The K = 3 doublet of a C3v top: response to ε, h₃, J and B − C

On the Hamiltonian. Take a C3v top in a totally symmetric vibrational state, with z along the threefold axis and xz a mirror plane. Energies are divided by Planck's constant and angular momenta by ħ. K is the signed projection on z, and q = J(J+1). With C the axial rotational constant, B the perpendicular one, and real ε and h₃,

H = Bq − ΔJ_z² + εW + h₃X,
Δ = B − C, W = [J_z, J₊³ + J₋³]₊, X = J₊⁶ + J₋⁶.

Here [ , ]₊ is the anticommutator. J₊ raises K and J₋ lowers it, with phases fixed by ⟨K±1|J±|K⟩ = √(q − K(K±1)).

On the factorials. Three ladder steps give ⟨K+3|W|K⟩ = 2(K + 3/2)√P(K), where

P(K) = [q − K(K+1)][q − (K+1)(K+2)][q − (K+2)(K+3)].

For J ≥ 3, P(0) and P(−3) both equal

F = q(q − 2)(q − 6) = (J+3)!/(J−3)!.

Hence ⟨±3|W|0⟩ = ±3√F and ⟨3|X|−3⟩ = F.

On the labels. The states |0⟩ and |3±⟩ = (|3⟩ ± |−3⟩)/√2 are unchanged by the threefold rotation. The mirror acts as a half-turn about y, |K⟩ → (−1)^(J−K)|−K⟩, and commutes with H. Both |0⟩ and |3−⟩ have the character (−1)^J, so they are A1 for even J and A2 for odd J, while |3+⟩ has the other species. Define the signed splitting δ = E(3+) − E(3−). Positive δ puts A2 on top for even J and A1 on top for odd J.

On the factor and the sign. Count ε as first order and h₃ as second order, and require |ε|q^(3/2) ≪ |Δ| and |h₃|q³ ≪ |Δ|. The h₃ term moves |3±⟩ by ±h₃F. The ε term couples |0⟩ to |3−⟩ with the element v = 3ε√(2F), and its element between |0⟩ and |3+⟩ vanishes. Since |3−⟩ lies at −9Δ relative to |0⟩, it moves by −v²/(9Δ) = −2ε²F/Δ. For J ≥ 6 the coupling to K = ±6 shifts both members equally at this order. Thus

δ = 2ηF, η = h₃ + ε²/Δ. (1)

The ε part has the sign of Δ, because |0⟩ pushes |3−⟩ down when Δ > 0 and up when Δ < 0.

On separating ε from h₃. Let G = J₊³ − J₋³, so that exp(sG) is unitary for real s. The ladder elements give

[G, J_z²] = −3W, [G, W] = −6X + D,

where D is diagonal, with elements −4[(3/2 + K)P(K) + (3/2 − K)P(−K)] that form a polynomial in q and K². Count s as first order and expand exp(sG) H exp(−sG) as H + s[G, H] + (s²/2)[G, [G, H]]. Through second order the result has the form of H with

ε′ = ε + 3sΔ, h₃′ = h₃ − (ε′² − ε²)/Δ,

plus the diagonal term (ε′² − ε²)D/(6Δ). Therefore h₃′ + ε′²/Δ = η. If adjustable diagonal distortion terms, polynomials in q and K² counted as second order, are added to H, they absorb D. Under the premises of (1), the level positions then fix η and leave ε and h₃ separately undetermined.

On B − C in a model of CH₃D. Put four atoms at the corners of a regular tetrahedron, at an assumed distance r = 1.1 Å from a carbon atom of mass m_C. Three have mass m, and the axial one has mass M. Then I_z = 8mr²/3. For M = m the body is a spherical top of mass m₀ = m_C + 4m. The extra axial mass μ = M − m leaves I_z unchanged, and the parallel-axis theorem gives

I_x = I_z + r²μm₀/(m₀ + μ).

With B = ħ/(4πI_x) and C = ħ/(4πI_z), Δ has the sign of m − M and vanishes at M = m.

Take masses of 12, 1.008, 2.014 and 3.016 amu for carbon, H, D and T. The CH₃D model has B = 114.9 GHz, C = 155.4 GHz and Δ = −40.5 GHz. Assume ε = 1 MHz and h₃ = 40 Hz; all numbers below belong to this model. The reference case is J = 5, with F = 20160 and δ = 616 kHz, so A1 is on top.

The question. How do the sign and size of δ respond to each change below? Whatever is not named stays fixed, including ε and h₃ in the isotopic substitutions.

(a) ε is reversed.
(b) ε is doubled.
(c) h₃ is raised by one tenth.
(d) J goes from 5 to 10.
(e) Δ is halved.
(f) The axial D is replaced by T.
(g) H and D are interchanged, giving CHD₃.
(h) ε is doubled and h₃ is replaced by h₃ − 3ε²/Δ, with the original ε in this expression.

The answer by reasoning. Write δ = 2Fh₃(1 − ρ), with ρ = −ε²/(Δh₃). The reference value ρ = 0.618 lies between 1/2 and 2/3: the two parts oppose each other, and h₃ wins.

(a) Nothing changes. A half-turn about z, |K⟩ → (−1)^K|K⟩, reverses W and preserves the rest of H, so the levels are independent of the sign of ε.

(b) The bracket becomes 1 − 4ρ. Since ρ > 1/2, δ reverses and its magnitude more than doubles.

(c) δ rises by the fraction 1/[10(1 − ρ)], between one fifth and three tenths. The partial cancellation amplifies the change.

(d) η is unchanged, so δ keeps its sign and grows in proportion to F. Because J is now even, A2 is on top.

(e) The bracket becomes 1 − 2ρ. As ρ > 1/2, δ reverses, and as ρ < 2/3, its magnitude falls. On the way, (1) passes through zero at Δ = −ε²/h₃ = −25 GHz.

(f) A heavier axial atom lowers B and leaves C alone. The K = 0 level recedes and ρ falls, so δ rises but stays below 2Fh₃ = 1610 kHz.

(g) Now M < m and Δ > 0. The K = 0 level lies above the pair, the two parts add, and δ exceeds 2Fh₃.

(h) This is the contact transformation with ε′ = 2ε apart from its diagonal term, which is even in K and shifts both members equally. The change preserves η and hence δ.

The answer by calculation. Equation (1) gives:

Case | Δ (GHz) | η (Hz) | δ (kHz) | δ/δ(reference)
reference | −40.5 | 15.3 | 616 | 1
(a) | −40.5 | 15.3 | 616 | 1
(b) | −40.5 | −58.8 | -2373 | −3.85
(c) | −40.5 | 19.3 | 778 | 1.26
(d) | −40.5 | 15.3 | 37780 | 61.3
(e) | −20.2 | −9.42 | -380 | −0.616
(f) | −62.0 | 23.9 | 962 | 1.56
(g) | 19.1 | 92.3 | 3723 | 6.04
(h) | −40.5 | 15.3 | 616 | 1

Across these cases the largest values of |ε|q^(3/2)/|Δ| and |h₃|q³/|Δ| are 0.029 and 0.0013, so the premises of (1) are met.

One more change: Δ approaches zero. Does δ diverge as (1) suggests? For J = 3, 4 and 5 there are no K = ±6 states, so |0⟩ and |3−⟩ form a closed two-level block with coupling v and diagonal gap g = 9Δ + h₃F. Label as 3− the eigenstate with the larger weight of |3−⟩. For g ≠ 0 and any size of ε, diagonalisation gives

δ = 2h₃F + sgn(g)[√(g²/4 + v²) − |g|/2]. (2)

This reduces to (1) when |v| ≪ |g| and |h₃|F ≪ 9|Δ|. The square bracket cannot exceed |v|, so δ must saturate. For J = 5, |v| = 602 MHz, and:

Δ (MHz) | δ from (1) (MHz) | δ from (2) (MHz)
−1000 | -38.7 | -38.5
−100 | -401.6 | -300.5
−10 | -4030.4 | -557.8

As g rises to zero, δ tends to 2h₃F − |v| = −601 MHz. The two levels of the block are √(g² + 4v²) apart, and their smallest separation, at g = 0, is 6|ε|√(2F) = 1205 MHz. This separation contains no h₃, so the crossing determines |ε|. The constants of case (h), which leave δ unchanged at the reference Δ, double it.

A plateau at 601 MHz replaces the divergence of (1) in the plot of |δ| from (1) and (2) against −Δ, drawn for J = 5, ε = 1 MHz and h₃ = 40 Hz. The curves merge once 9|Δ| ≫ |v|, and their sharp dip at Δ = −25 GHz is the zero of δ, where the ε and h₃ parts cancel. To the left of the dip δ is negative; to the right, where the CH₃D model lies, it is positive and rises toward 2Fh₃.

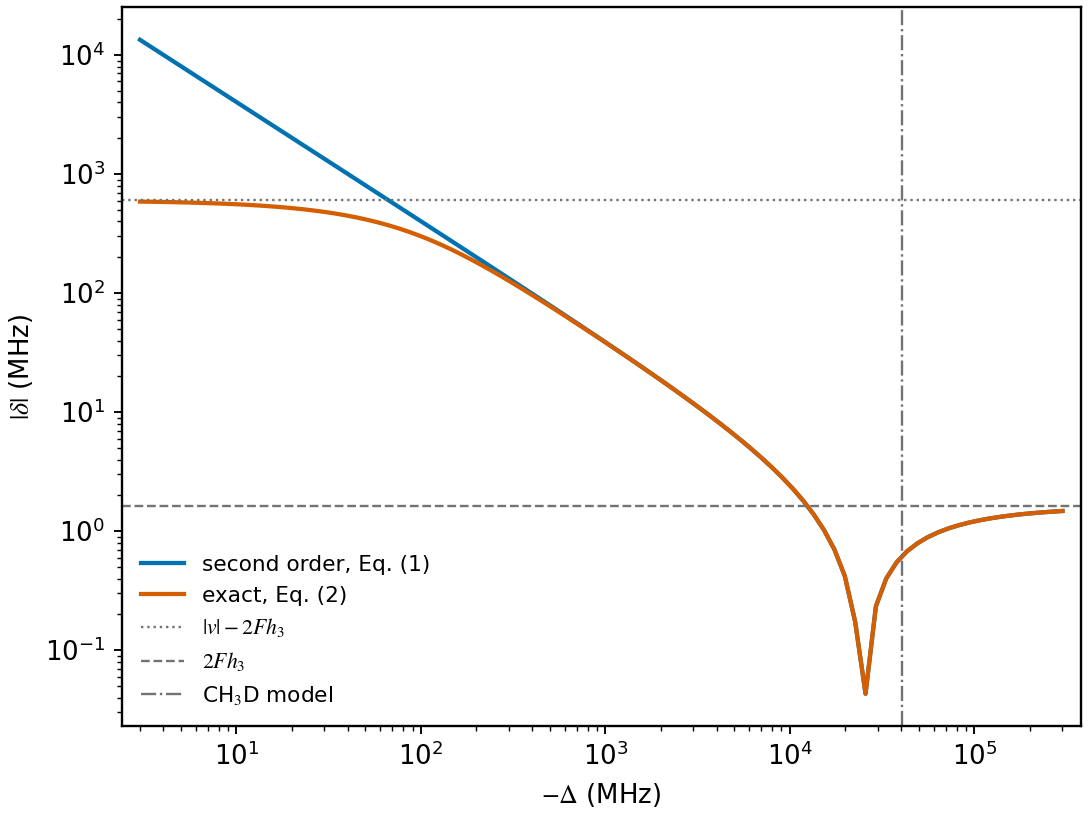

